# One site loses two ligands

Follow a single surface site that starts with two ligands and ends with none. In this model each loss is irreversible and has a constant rate. One step has rate $s$, the other $4s$, a ratio chosen for illustration. The site can meet them in either order.

## Setting out

**Bottom left corner, $st=0$.** The two one-ligand curves leave the axis at an angle, and the steeper one belongs to the site whose first step is fast. The no-ligand curves leave it flat. A site can become bare only after two departures, so at first its chance of being bare grows as $t^2$.

**The black dashes on the green band, near $st=1$.** The site becomes bare after two waits, averaging $1/(4s)$ and $1/s$. Their sum has the same distribution whichever wait comes first. The average is $1.25/s$ either way, and a record of bare sites alone cannot reveal the order.

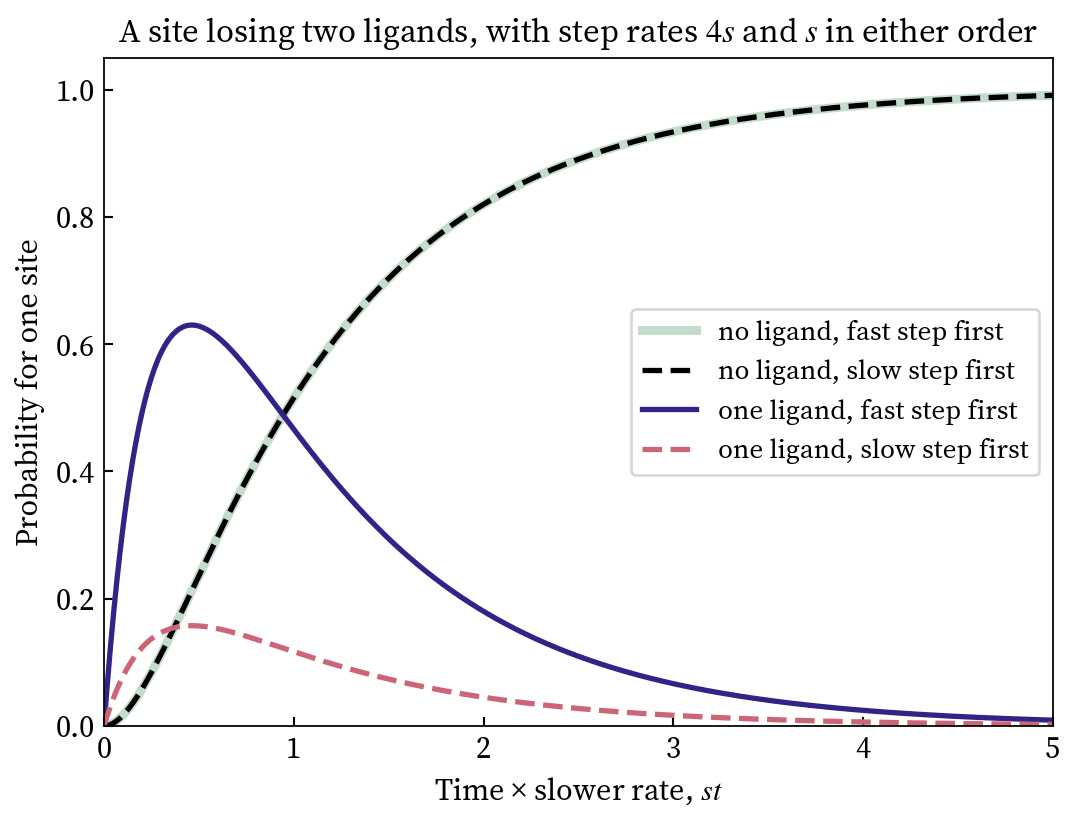

## Halfway and late

**The two summits.** Draw a vertical line through the tops of the dark blue and salmon curves. Read the heights where it meets blue, salmon and the shared no-ligand curve, then add them. The sum is 1, although the heights come from two different orders.

To see why, follow the fast-first site. Let $A$ and $B$ be its probabilities of holding two ligands and one. At the blue summit, gain balances loss:

$$4sA=sB,\qquad\text{so}\qquad A=\frac{B}{4}.$$

The salmon curve is also a quarter of the blue one, at every time. The slope of a no-ligand curve is the rate of the last step times the one-ligand probability: $s$ times the blue height for fast-first, $4s$ times the salmon height for slow-first. The no-ligand curves coincide, so these slopes are equal. At the summit, then, the salmon height also gives the fast-first site's chance of still holding both ligands. Your three readings cover all its possible states: two ligands, one or none.

**The space above the shared curve, at $st=2$.** Suppose our site is still not bare. The chance of that is the gap between the shared curve and 1.0. Measure this gap and compare it with the blue height below: they agree to within reading accuracy. A fast-first site that is late has almost certainly lost one ligand and is waiting to lose the other.

Now compare the gap with the salmon height, which accounts for only about a quarter of it. The rest belongs to sites that still hold both ligands. A slow-first site that is late has therefore most likely not begun, with odds of about three to one. The two orders leave equally many unfinished sites, but in different states, so counting the ligands that remain would tell them apart.